Floor potential under a bimodal ion energy distribution: a wrong attempt and its repair

The insulating floor of an etched feature charges positively when it receives more ions than electrons, and its rising potential turns ions back until the two currents balance. The attempt to find this potential in Section 2 is wrong. The later sections expose its faulty line, mend it and measure the error. At each "Predict", stop and write down your answer before reading on.

1. The model

An oxygen plasma has etched a feature through an organic film down to SiO₂. The sheath voltage has the mean V₀ = 100 V and the peak-to-peak swing ΔV = 120 V. Write A = ΔV/2 = 60 V for the amplitude and e for the elementary charge. The premises are these.

(a) The ions are singly charged and positive, and they enter the mouth of the feature vertically. The sheath is slow: each ion gains the energy eU set by the sheath voltage at the phase φ at which it crosses,

U = V₀ + A sin φ, with 0 < A < V₀.   (1)

The entering ion flux Γ does not depend on phase, so φ is uniformly distributed over a period.

(b) The floor has a single potential V, measured from the mouth and treated as constant during one period. The potential varies monotonically from mouth to floor, and sideways deflection is left out. An ion that is turned back delivers no charge to the floor.

(c) The electron flux reaching the floor, averaged over a period, is SΓ. The electron fraction S lies between 0 and 1 and does not depend on V. We assume S = 0.2, so the numerical results belong to this model.

(d) The film and the oxide are treated as perfect insulators, and the floor emits no charged particles.

Let f(V) be the fraction of the entering ions that reach the floor, J = eΓ the entering ion current density, and C a constant capacitance per unit floor area. Conservation of charge gives

C dV/dt = J [f(V) − S].   (2)

The steady floor potential Vb therefore satisfies

f(Vb) = S.   (3)

Predict: are the ions most concentrated near the mean energy eV₀, or near the two extremes?

Near the extremes, where the sine changes most slowly. Each value of U between the extremes occurs twice per period, and |dU/dφ| = √(A² − (U − V₀)²). Multiplying the phase density 1/(2π) by 2 and dividing by this slope gives the normalised distribution

p(U) = 1 / [π √(A² − (U − V₀)²)], for V₀ − A < U < V₀ + A.   (4)

It is bimodal, with integrable peaks at the ion energies 40 eV and 160 eV and a minimum at eV₀.

2. The wrong attempt

One of the following five lines is faulty, and the answer is wrong. Try to mark the line as you read.

(W1) In the steady state, the fraction of the ions that reach the floor equals S.

(W2) Integrating the distribution (4) from its lower edge V₀ − A up to V gives

G(V) = 1/2 + (1/π) arcsin[(V − V₀)/A].

(W3) The fraction that reaches the floor is G(V), so the steady potential, called Vw in this attempt, satisfies G(Vw) = S.

(W4) Hence arcsin[(Vw − V₀)/A] = πS − π/2, and (Vw − V₀)/A = sin(πS − π/2) = −cos(πS).

(W5) The floor potential is Vw = V₀ − A cos(πS).   (WRONG)

In our setting this wrong formula gives Vw = 51.5 V.

Predict: will a check of units, of range or of the limit A → 0 reveal the fault?

None of the three does. Vw is a voltage, it lies between V₀ − A and V₀ + A, and for A → 0 it tends to V₀, the potential that just stops ions of the single energy eV₀. All three checks are unaffected by the sign in front of the cosine, so a useful test has to be sensitive to that sign.

3. The symptom

Predict: let the electron supply vanish, S → 0. Without using a formula, decide where an initially uncharged floor stops charging.

With no electrons, nothing removes positive charge. The potential rises as long as any ion can land, so it climbs to V₀ + A = 160 V, where the fastest ions are stopped.

Line (W5) gives V₀ − A = 40 V in this limit. At that potential the whole ion flux still lands, with no electrons to cancel it. The supposed steady state carries the largest charging current that equation (2) allows. This is the symptom that gives the attempt away.

The trend with S shows the same fault. Differentiating (W5) gives

dVw/dS = πA sin(πS) > 0,

so the attempt claims that a larger supply of electrons makes the floor more positive. Equation (3) demands the opposite: more electrons must be balanced by more landing ions, and these need a lower barrier.

Predict: hold the floor at Vw and count the landing ions directly from equation (1). Is their fraction S?

An ion lands when U > Vw, that is, when sin φ > −cos(πS). This holds for φ between πS − π/2 and 3π/2 − πS, an interval of length 2π(1 − S). The landing fraction is therefore 1 − S = 0.80, which is 4.0 times the electron fraction. The net current density into the floor is

J [(1 − S) − S] = (1 − 2S) J = 0.60 J.

A floor at 51.5 V is still charging upward.

4. The faulty line

Predict: which of the lines (W1) to (W5) is the first false one?

It is (W3). Line (W1) restates the balance (3), line (W2) is a correct integral, and lines (W4) and (W5) follow from (W3) by correct algebra.

The integral G(V) runs from the lowest value of U up to V, so it counts the ions with energies below the barrier eV. By conservation of energy, an ion would arrive at the floor with the kinetic energy e(U − V). For the ions counted by G this is negative, so they turn round on the way down. Line (W3) has balanced the electron current against the ions that do not arrive.

The landing ions are those above the barrier:

f(V) = ∫ p(U) dU from V to V₀ + A = 1 − G(V).   (5)

The fault can be caught before any equation is solved. A fraction that passes a barrier must fall from 1 to 0 as the barrier is raised through the distribution, whereas G rises from 0 to 1.

5. The mended derivation

Measure the phase from the crest of the sheath voltage by θ = φ − π/2, taken between −π and π. Equation (1) becomes U = V₀ + A cos θ.

Predict: which values of θ deliver ions to a floor at potential V, and what fraction of the period do they fill?

They form a window centred on the crest, |θ| < θc, whose edge is fixed by U = V:

cos θc = (V − V₀)/A, with 0 ≤ θc ≤ π.

The window has the width 2θc out of 2π, so

f(V) = θc/π = (1/π) arccos[(V − V₀)/A].   (6)

Below V₀ − A the fraction is 1, and above V₀ + A it is 0. Since arccos x = π/2 − arcsin x, equation (6) agrees with equation (5).

Predict: apply the balance (3) and solve for the potential.

The balance gives θc = πS. Under premises (a) to (d), the steady floor potential is therefore

Vb = V₀ + (ΔV/2) cos(πS).   (7)

In our setting Vb = 148.5 V.

Now repeat the tests that the attempt failed. For S → 0, equation (7) gives V₀ + A, which stops the fastest ions. For S → 1 it gives V₀ − A, the highest potential that lets the whole ion flux land. The slope dVb/dS = −πA sin(πS) is negative, and substituting (7) into (6) returns f = S, so the net current vanishes.

Predict: if the floor is displaced slightly from Vb, does it return?

It does, because raising V cuts off ions while the electron supply stays fixed. Put V = Vb + δ in equation (2). Equation (5) gives df/dV = −p(V), and equations (4) and (7) give p(Vb) = 1/[πA sin(πS)]. To first order in δ,

dδ/dt = −δ/τ, with τ = πCA sin(πS)/J.   (8)

With G in place of f the slope would be +p, and a displacement from Vw would grow. The faulty line thus also turns a stable balance into an unstable one.

To put a scale on τ, assume C = 30 nF/cm², J = 2 mA/cm² and a sheath frequency ν = 400 kHz, with premise (a) taken to hold at this frequency. Then τ = 1.66 ms, or 665 periods. In one period the floor gains at most the charge J/ν per unit area from ions and loses SJ/ν to electrons. Its potential therefore varies within a period by no more than J/(Cν) = 0.167 V, which bounds the variation left out in premise (b). None of C, J and ν enters equation (7).

6. The size of the error

Predict: for which S do the wrong and the mended formulas agree, and where do they differ most?

Subtracting (7) from (W5) gives

Vw − Vb = −ΔV cos(πS).   (9)

The error vanishes at S = 1/2, where the ions above and below the barrier are equal in number, so a trial with that value cannot detect the slip. The magnitude of the error approaches the full swing ΔV as S tends to 0 or 1. Because Vw + Vb = 2V₀, the wrong answer is the mirror image of the correct one about V₀.

Subtracting (7) from (W5) gives the vertical gap between the two curves in the figure, which shows Vb and Vw against S at fixed V₀ = 100 V and ΔV = 120 V. As the electron supply grows, the correct potential falls from 160 V to 40 V, while the wrong one rises through the same range. The curves cross only at S = 1/2, and the vertical line marks our assumed S = 0.2, where they lie far apart.

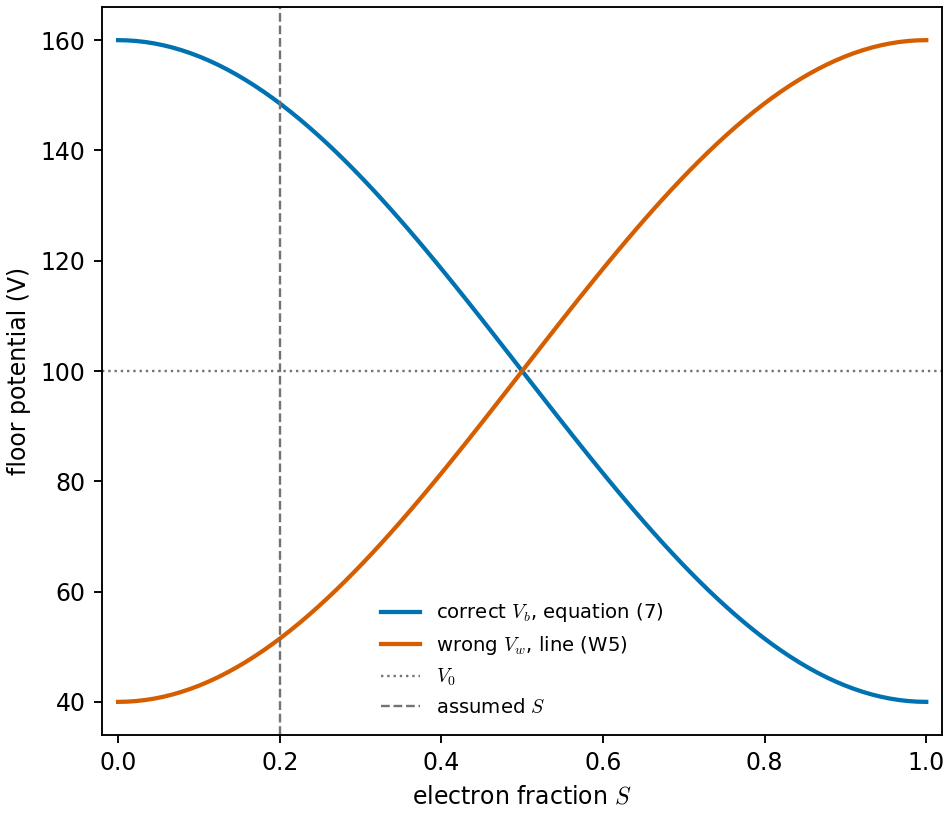

In our setting the attempt gives 51.5 V instead of 148.5 V. It is too low by 97.1 V, or 65.4 percent of the correct potential. For other assumed electron fractions at the same V₀ and ΔV, the results are:

S | correct Vb (V) | wrong Vw (V) | Vw − Vb (V)
0.05 | 159.3 | 40.7 | -118.5
0.35 | 127.2 | 72.8 | -54.5
1/2 | 100.0 | 100.0 | 0
0.8 | 51.5 | 148.5 | 97.1

The attempt underestimates the potential for S < 1/2 and overestimates it for S > 1/2.

Predict: what does the wrong potential do to an estimate of the energy with which ions strike the floor in our setting?

It inflates the estimate, since too little of the ion energy is spent on the barrier. An ion inside the window lands with the energy e(U − V) = eA(cos θ − cos θc). The largest value occurs at θ = 0, and the mean follows by integrating over the window and dividing by 2θc:

Emax = eA (1 − cos θc),

Emean = eA [(sin θc)/θc − cos θc].   (10)

At the correct potential θc = πS, which gives Emax = 11.5 eV and Emean = 7.59 eV. A reader who carries Vw forward, and then correctly lets the ions above that barrier land, has θc = π(1 − S) and finds Emax = 109 eV and Emean = 62.6 eV. The mean landing energy is too high by a factor of 8.25.

The kinetic energy that ions deliver per unit floor area and time is Γ f Emean. Here the error in the landing fraction multiplies the error in the mean energy, and the delivered power is overestimated by a factor of 33.0.

7. A last prediction

Suppose that a floor under the same sheath settles at 130 V.

Predict: is its electron fraction above or below 1/2, and what is its value?

The potential exceeds V₀, so fewer than half of the ions clear the barrier, and the balance requires S < 1/2. Inverting equation (7) gives

S = (1/π) arccos[(Vb − V₀)/A] = 0.333.

Inverting the wrong line (W5) would give 0.667, which is 1 − S, the fraction of the ions that this floor turns back.